\section*{Counting symmetry-allowed hopping parameters}

A tight-binding Hamiltonian assigns a matrix of hopping amplitudes to each pair of atoms, and the symmetry of the crystal ties the entries of these matrices together. We derive the number $N$ of independent real entries for a bond. We then find $N$, and the matrices themselves, for $p$ orbitals on first and second neighbours in diamond-structure silicon. At each question, write down your answer before reading on.

\subsection*{Premises}

\begin{enumerate}
\item The crystal has a space group $G$ whose elements act as $g\mathbf r=R\mathbf r+\mathbf t$, with $R$ orthogonal. They are represented on one-electron states by unitary operators $U_g$, and the Hamiltonian obeys $U_g^\dagger HU_g=H$.
\item Spin is omitted. The orbitals $|i\mu\rangle$, with site $i$ and label $\mu$, are real and orthonormal. In this basis $H$ is Hermitian and real, which expresses time-reversal symmetry.
\item An operation carries the orbitals of a site into those of the image site $gi$:
\begin{equation}
U_g|i\mu\rangle=\sum_\kappa|gi,\kappa\rangle\,D_i(g)_{\kappa\mu}.
\label{eq:orb}
\end{equation}
The real orthogonal matrices $D_i(g)$ form a representation with character $\chi_i(g)=\operatorname{tr}D_i(g)$. They depend on $g$ through $R$, and they are the same on symmetry-equivalent sites.
\end{enumerate}

We refer the orbitals of all sites to common Cartesian axes. The functions $p_x,p_y,p_z$ then transform as the components of a vector, so that $D(g)=R$ for a $p$ shell. The hopping block between different sites $i$ and $j$ is defined by the first of the relations
\begin{equation}
h(i,j)_{\mu\nu}=\langle i\mu|H|j\nu\rangle,\qquad h(j,i)=h(i,j)^{T},
\label{eq:block}
\end{equation}
and the second follows from premise 2. It relates two different blocks and does not require either of them to be symmetric.

\subsection*{Step 1: moving a bond}

\paragraph{Predict.} Given $h(i,j)$, what is the block on the image bond $(gi,gj)$?

\medskip
Replace $H$ by $U_g^\dagger HU_g$ in the definition of the block and apply Eq.~\eqref{eq:orb} to the bra and the ket:
\begin{equation}
h(i,j)_{\mu\nu}=\sum_{\kappa\lambda}D_i(g)_{\kappa\mu}\,h(gi,gj)_{\kappa\lambda}\,D_j(g)_{\lambda\nu}.
\end{equation}
The right side is an entry of $D_i^Th(gi,gj)D_j$. Multiplying by $D_i$ on the left and by $D_j^T$ on the right, and using orthogonality, gives
\begin{equation}
h(gi,gj)=D_i(g)\,h(i,j)\,D_j(g)^T.
\label{eq:cov}
\end{equation}
One block therefore determines the blocks of all bonds equivalent to it.

\subsection*{Step 2: operations that return the bond to itself}

\paragraph{Predict.} Which operations turn Eq.~\eqref{eq:cov} into a condition on a single block? Must they leave each atom in place?

\medskip
They must map the unordered pair $\{i,j\}$ onto itself. These operations form a group $S$, the bond stabiliser. It consists of a subgroup $S_0$ that fixes both atoms and a set $S_1$ that exchanges them. Every element of $S$ fixes the midpoint of the bond and is thus determined by its matrix $R$, so $S$ is finite. If $S_1$ contains an element $c$, then $S_1=cS_0$, and the two sets have equal size.

Write $X=h(i,j)$. For $g$ in $S_0$, Eq.~\eqref{eq:cov} reads $X=D_iXD_j^T$. For $g$ in $S_1$ the two sites are equivalent, so $D_i=D_j=D$, and the left side is $h(j,i)=X^T$. Transposing $X^T=DXD^T$ gives $X=DX^TD^T$. Both conditions take the form $T_gX=X$ if we define
\begin{equation}
T_gX=\begin{cases}
D_i(g)\,X\,D_j(g)^T, & g\in S_0,\\
D(g)\,X^T\,D(g)^T, & g\in S_1.
\end{cases}
\label{eq:T}
\end{equation}

Each $T_g$ is a linear map on the space of real blocks. Transposition commutes with the map $X\mapsto DXD^T$, because $(DXD^T)^T=DX^TD^T$. Also, two transpositions cancel, just as two reversals of the bond do. Hence $T_gT_{g'}=T_{gg'}$: the maps form a representation of $S$.

\subsection*{Step 3: no further conditions}

\paragraph{Predict.} Could an operation outside $S$ restrict $X$ further?

\medskip
Take any $X$ that is fixed by all the $T_g$. Define $h(gi,gj)$ by Eq.~\eqref{eq:cov} for every $g$ in $G$, and define $h(gj,gi)$ as its transpose. A conflict could arise if two operations $g$ and $g'$ led to the same pair of atoms. In that case $g'=gs$ with $s$ in $S$.

If $s$ is in $S_0$, then $D_i(s)XD_j(s)^T=X$, and $g'$ gives the same block as $g$. If $s$ is in $S_1$, then $D(s)XD(s)^T=X^T$, and $g'$ assigns $D(g)X^TD(g)^T$ to the bond $(gj,gi)$. This is the transpose of the block that $g$ assigns to $(gi,gj)$, as required. The construction is thus consistent, and it obeys Eq.~\eqref{eq:cov} on every bond because the $D_i$ are representations. It follows that $N$ equals the dimension of the space of blocks fixed by $S$.

\subsection*{Step 4: a dimension as a trace}

\paragraph{Predict.} How can an arbitrary block be turned into an allowed one?

\medskip
Average it over the stabiliser, whose order is $|S|$:
\begin{equation}
P=\frac1{|S|}\sum_{g\in S}T_g.
\label{eq:P}
\end{equation}
Multiplication by an element of $S$ permutes the terms of the sum, so $T_gP=P$ and hence $P^2=P$. Every block $PX$ is therefore allowed, and every allowed block satisfies $PX=X$. Thus $P$ projects onto the allowed blocks. Its eigenvalues are $1$ on that space and $0$ on its kernel, which gives $N=\operatorname{tr}P$.

\paragraph{Predict.} Find the trace of $T_g$ for $g$ in $S_0$. Does the same expression hold in $S_1$?

\medskip
The trace is the coefficient of $X_{\mu\nu}$ in $(T_gX)_{\mu\nu}$, summed over $\mu$ and $\nu$. For $g$ in $S_0$,
\begin{equation}
(T_gX)_{\mu\nu}=\sum_{\kappa\lambda}(D_i)_{\mu\kappa}X_{\kappa\lambda}(D_j)_{\nu\lambda},
\qquad
\operatorname{tr}T_g=\sum_{\mu\nu}(D_i)_{\mu\mu}(D_j)_{\nu\nu}=\chi_i(g)\chi_j(g).
\end{equation}
For $g$ in $S_1$ the indices of $X$ are exchanged, so the required term has $\lambda=\mu$ and $\kappa=\nu$:
\begin{equation}
(T_gX)_{\mu\nu}=\sum_{\kappa\lambda}D_{\mu\kappa}X_{\lambda\kappa}D_{\nu\lambda},
\qquad
\operatorname{tr}T_g=\sum_{\mu\nu}D_{\mu\nu}D_{\nu\mu}=\chi(g^2).
\end{equation}
A reversing operation contributes the character of its square. Inserting both traces in Eq.~\eqref{eq:P} gives the counting rule, valid under premises 1 to 3:
\begin{equation}
\boxed{N=\frac1{|S|}\left[\sum_{g\in S_0}\chi_i(g)\chi_j(g)+\sum_{g\in S_1}\chi(g^2)\right]}
\label{eq:count}
\end{equation}

By character orthogonality, $N$ is the multiplicity of the identity representation in $T$. The subgroup $S_0$ taken alone would allow
\begin{equation}
N_0=\frac1{|S_0|}\sum_{g\in S_0}\chi_i(g)\chi_j(g)
\end{equation}
parameters. This is the multiplicity of the identity in $D_i^*\otimes D_j$ under $S_0$, since the characters are real. If $S_1$ is empty, $N=N_0$. Otherwise the reversing operations add conditions, and $N\le N_0$.

\subsection*{Step 5: the two-centre form}

We call a block two-centre if it is invariant under all rotations about the bond axis and all mirrors containing that axis.

\paragraph{Predict.} How many parameters does such a block have between two shells of the same angular momentum $l$?

\medskip
Invariance under the rotations makes the block diagonal in the angular momentum $m$ about the axis. The mirrors make the entries for $m$ and $-m$ equal. One integral remains for each $|m|$, giving $l+1$ in all: two for $p$--$p$ and three for $d$--$d$. For $p$ shells and a unit vector $\mathbf n$ along the bond,
\begin{equation}
h^{\rm tc}=V_\sigma\,\mathbf n\mathbf n^T+V_\pi\,(\mathbf 1-\mathbf n\mathbf n^T).
\label{eq:tc}
\end{equation}

\subsection*{Step 6: first neighbours in silicon}

Let $L$ be the face-centred cubic lattice with cube edge $a$. The diamond structure has atoms on $L$ and on $L+\boldsymbol\tau$, where $\boldsymbol\tau=(a/4)(1,1,1)$. The tetrahedral group $T_d$ consists of the 24 signed permutation matrices with an even number of minus signs. With $R$ in $T_d$ and $\mathbf t$ in $L$, the space group consists of the operations
\begin{equation}
\mathbf r\mapsto R\mathbf r+\mathbf t
\qquad\text{and}\qquad
\mathbf r\mapsto-R\mathbf r+\boldsymbol\tau+\mathbf t.
\label{eq:group}
\end{equation}
The first kind preserves each sublattice, and the second exchanges them. The group $T_d$ permutes the four first neighbours of the origin transitively, and likewise its twelve second neighbours. One bond of each length therefore represents all bonds of that length.

\paragraph{Predict.} Find the stabiliser of the bond from $\mathbf 0$ to $\boldsymbol\tau$. Does it allow more $p$--$p$ parameters than the two-centre form?

\medskip
The matrices of $T_d$ that fix $(1,1,1)$ are the six permutations $\Pi$ without minus signs, and these make up $S_0$. They are the identity with trace $3$, two threefold rotations with trace $0$, and three mirrors with trace $1$. The set $S_1$ consists of the six maps $\mathbf r\mapsto\boldsymbol\tau-\Pi\mathbf r$, whose squares have the matrices $\Pi^2$. The trace of $\Pi^2$ is $3$ for the identity and the mirrors, and $0$ for the rotations. Equation~\eqref{eq:count} gives
\begin{equation}
N=\frac{(9+2\cdot0+3\cdot1)+(3+2\cdot0+3\cdot3)}{12}=2.
\end{equation}

Invariance under permutations of the axes makes all diagonal entries equal and all off-diagonal entries equal:
\begin{equation}
h_1=\begin{pmatrix}\alpha&\beta&\beta\\ \beta&\alpha&\beta\\ \beta&\beta&\alpha\end{pmatrix}.
\label{eq:h1}
\end{equation}
This matrix is already symmetric, so the inversion about the midpoint adds no condition. Comparison with Eq.~\eqref{eq:tc} for $\mathbf n=(1,1,1)/\sqrt3$ gives
\begin{equation}
V_\sigma^{(1)}=\alpha+2\beta,\qquad V_\pi^{(1)}=\alpha-\beta.
\label{eq:V1}
\end{equation}
Every allowed first-neighbour $p$--$p$ block thus has the two-centre form.

\subsection*{Step 7: second neighbours in silicon}

Take the bond from $\mathbf 0$ to $\mathbf d=(a/2)(1,1,0)$.

\paragraph{Predict.} Is its midpoint a centre of inversion? Must its block be symmetric?

\medskip
Both atoms lie on $L$, so the stabiliser contains operations of the first kind in Eq.~\eqref{eq:group} and none of the second. The matrix $-\mathbf 1$ is not in $T_d$, so the midpoint is not a centre of inversion.

We need $R\mathbf d=\mathbf d$ for $S_0$, and $R\mathbf d=-\mathbf d$ with $\mathbf t=\mathbf d$ for $S_1$. In either case $R$ keeps or swaps the $x$ and $y$ axes, with no minus signs or with two. The even number of minus signs then forces $z\mapsto z$. Hence $S_0=\{e,s\}$ and $S_1=\{c,cs\}$, where $e$ is the identity and
\begin{equation}
s:(x,y,z)\mapsto(y,x,z),\qquad
c:(x,y,z)\mapsto\left(\tfrac a2-x,\tfrac a2-y,z\right).
\end{equation}
The characters of $e$ and $s$ are $3$ and $1$, and both reversing operations square to $e$. Therefore
\begin{equation}
N_0=\frac{9+1}{2}=5,\qquad N=\frac{9+1+3+3}{4}=4.
\end{equation}

\paragraph{Predict.} Write down the five parameters allowed by the mirror $s$. Which two does $c$ relate, and with what sign?

\medskip
The mirror requires $X_{xx}=X_{yy}$, $X_{xy}=X_{yx}$, $X_{xz}=X_{yz}$ and $X_{zx}=X_{zy}$, and it leaves $X_{zz}$ free. The matrix of $c$ is $\operatorname{diag}(-1,-1,1)$. Combined with the transposition in Eq.~\eqref{eq:T}, it adds the condition $X_{zx}=-X_{xz}$. Thus
\begin{equation}
h_2=\begin{pmatrix}A&B&C\\ B&A&C\\ -C&-C&Z\end{pmatrix}.
\label{eq:h2}
\end{equation}
The block may have an antisymmetric part, measured by $C$. Had we omitted the transposition, $c$ would have forced $C=0$, and the count would have been $(9+1+1+1)/4=3$.

\paragraph{Predict.} Which two combinations of $A$, $B$, $C$ and $Z$ vanish in the two-centre form?

\medskip
Change to the axes $(1,1,0)/\sqrt2$, $(1,-1,0)/\sqrt2$ and $(0,0,1)$. The two-centre block becomes $\operatorname{diag}(V_\sigma,V_\pi,V_\pi)$, whereas Eq.~\eqref{eq:h2} becomes
\begin{equation}
h_2'=\begin{pmatrix}A+B&0&\sqrt2\,C\\ 0&A-B&0\\ -\sqrt2\,C&0&Z\end{pmatrix}.
\end{equation}
The two-centre form therefore requires $C=0$ and $Z-A+B=0$. The crystal allows both a mixing of $\sigma$ with $\pi$ and two unequal $\pi$ amplitudes.

Define the norm of a block as the square root of the sum of its squared entries, which an orthogonal change of axes preserves. The closest two-centre block matches the first diagonal entry of $h_2'$ and takes the mean of the other two. Its integrals, and the norm $\rho$ of the remainder, are given by
\begin{equation}
\bar V_\sigma=A+B,\qquad \bar V_\pi=\frac{A-B+Z}{2},\qquad
\rho^2=4C^2+\frac{(Z-A+B)^2}{2}.
\label{eq:fit}
\end{equation}

\subsection*{Step 8: test yourself on another shell}

\paragraph{Predict.} Put one $d$ shell on each site of $L$ alone, so that all 48 signed permutation matrices are symmetries. How many parameters has the bond from $\mathbf 0$ to $\mathbf d$, which now joins first neighbours?

\medskip
The subgroup $S_0$ contains $e$, the mirror $s$, the mirror $z\mapsto-z$ and their product. On the functions $xy$, $yz$, $zx$, $x^2-y^2$ and $3z^2-r^2$, these have traces $5$, $1$, $1$ and $1$. The four reversing operations are $\mathbf r\mapsto\mathbf d-R\mathbf r$, with $R$ from $S_0$, and each squares to $e$. Hence $N_0=7$ and
\begin{equation}
N=\frac{(25+1+1+1)+4\cdot5}{8}=6,
\end{equation}
against three two-centre integrals.

\subsection*{Numerical illustration: a model of silicon}

Give each atom of the diamond structure a $p$ shell and one $s$ orbital of energy $\epsilon_s$. First-neighbour $p$ shells are coupled by Eq.~\eqref{eq:h1}, and second-neighbour shells by a direct two-centre block with integrals $V_\sigma^{(2)}$ and $V_\pi^{(2)}$. An $s$ orbital couples to the $p_\mu$ orbital of each first neighbour with amplitude $vu_\mu$, where $\mathbf u$ is the unit vector from the $p$ site to the $s$ site. The model has no other hopping.

At zero wave vector the blocks of all neighbours add without phases. The four vectors $\mathbf u$ sum to zero, so $s$ and $p$ decouple. The four first-neighbour blocks follow from $h_1$ by the diagonal matrices of $T_d$, and their off-diagonal entries cancel, leaving $4\alpha\mathbf 1$. The sum of the terms within one sublattice commutes with $T_d$: sign changes make it diagonal, and permutations make its diagonal entries equal. By inversion it is the same on both sublattices. The $p$ levels thus form two triplets separated by $8|\alpha|$.

We identify this separation with the direct gap of silicon, 3.35 eV (compiled value, Tiago 2004), and take $\alpha$ positive. Then $\alpha=0.419$ eV. With an assumed $\beta=1.0$ eV, Eq.~\eqref{eq:V1} gives the model's integrals $V_\sigma^{(1)}=2.42$ eV and $V_\pi^{(1)}=-0.581$ eV.

\paragraph{Predict.} Eliminate the $s$ orbitals to obtain a model with $p$ orbitals alone. Does its second-neighbour block keep the two-centre form?

\medskip
At an energy $\epsilon$ with $\Delta=\epsilon-\epsilon_s\ne0$, the $s$ components of the eigenvalue equation give $\psi_s=H_{sp}\psi_p/\Delta$. Substitution into the $p$ components yields
\begin{equation}
H_{\rm eff}=H_{pp}+\frac{H_{ps}H_{sp}}{\Delta}.
\end{equation}
At fixed $\epsilon$ this operator is real, symmetric and invariant under $G$, so the counting rule applies to it. First neighbours share no neighbour, and their block is unchanged. The atoms at $\mathbf 0$ and $\mathbf d$ share the single neighbour $\boldsymbol\tau$, which they see along $\mathbf u_1=(1,1,1)/\sqrt3$ and $\mathbf u_2=(-1,-1,1)/\sqrt3$. With $w=v^2/\Delta$, their block gains
\begin{equation}
w\,\mathbf u_1\mathbf u_2^T=\frac w3\begin{pmatrix}-1&-1&1\\-1&-1&1\\-1&-1&1\end{pmatrix}.
\end{equation}
This has the pattern of Eq.~\eqref{eq:h2}. Adding the direct block gives
\begin{equation}
A=\frac{V_\sigma^{(2)}+V_\pi^{(2)}}2-\frac w3,\quad
B=\frac{V_\sigma^{(2)}-V_\pi^{(2)}}2-\frac w3,\quad
C=\frac w3,\quad Z=V_\pi^{(2)}+\frac w3.
\end{equation}
Both $C$ and $Z-A+B$ equal $w/3$, so Eq.~\eqref{eq:fit} gives $\rho=|w|/\sqrt2$.

Take the assumed model parameters $V_\sigma^{(2)}=0.6$ eV, $V_\pi^{(2)}=-0.1$ eV, $v=2$ eV and $\Delta=8$ eV. Then $w=0.500$ eV, and
\begin{equation}
h_2=\begin{pmatrix}
0.083 & 0.183 & 0.167\\
0.183 & 0.083 & 0.167\\
-0.167 & -0.167 & 0.067
\end{pmatrix}\ \text{eV}.
\end{equation}
The closest two-centre block has $\bar V_\sigma=0.267$ eV and $\bar V_\pi=-0.017$ eV. It leaves a remainder $\rho=0.354$ eV, a fraction 0.80 of the norm of $h_2$. In this model two integrals reproduce the first-neighbour block, while the second-neighbour block has nonzero values of both additional parameters that Eq.~\eqref{eq:count} allows.

The full block $h_2$ is compared in norm with its closest two-centre block and with the remainder $\rho$ as the coupling $v$ varies, at fixed $V_\sigma^{(2)}=0.6$ eV, $V_\pi^{(2)}=-0.1$ eV and $\Delta=8$ eV. At $v=0$ the block has exactly the two-centre form, and the remainder grows from zero as $v^2$. Above $v=1.87$ eV, and thus at the assumed $v=2$ eV, the remainder is larger than the part that two integrals can describe.

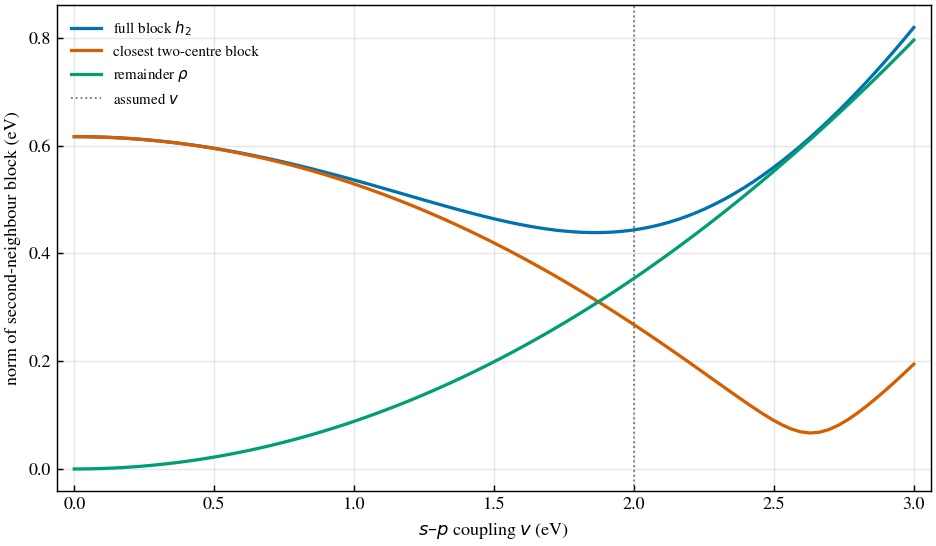

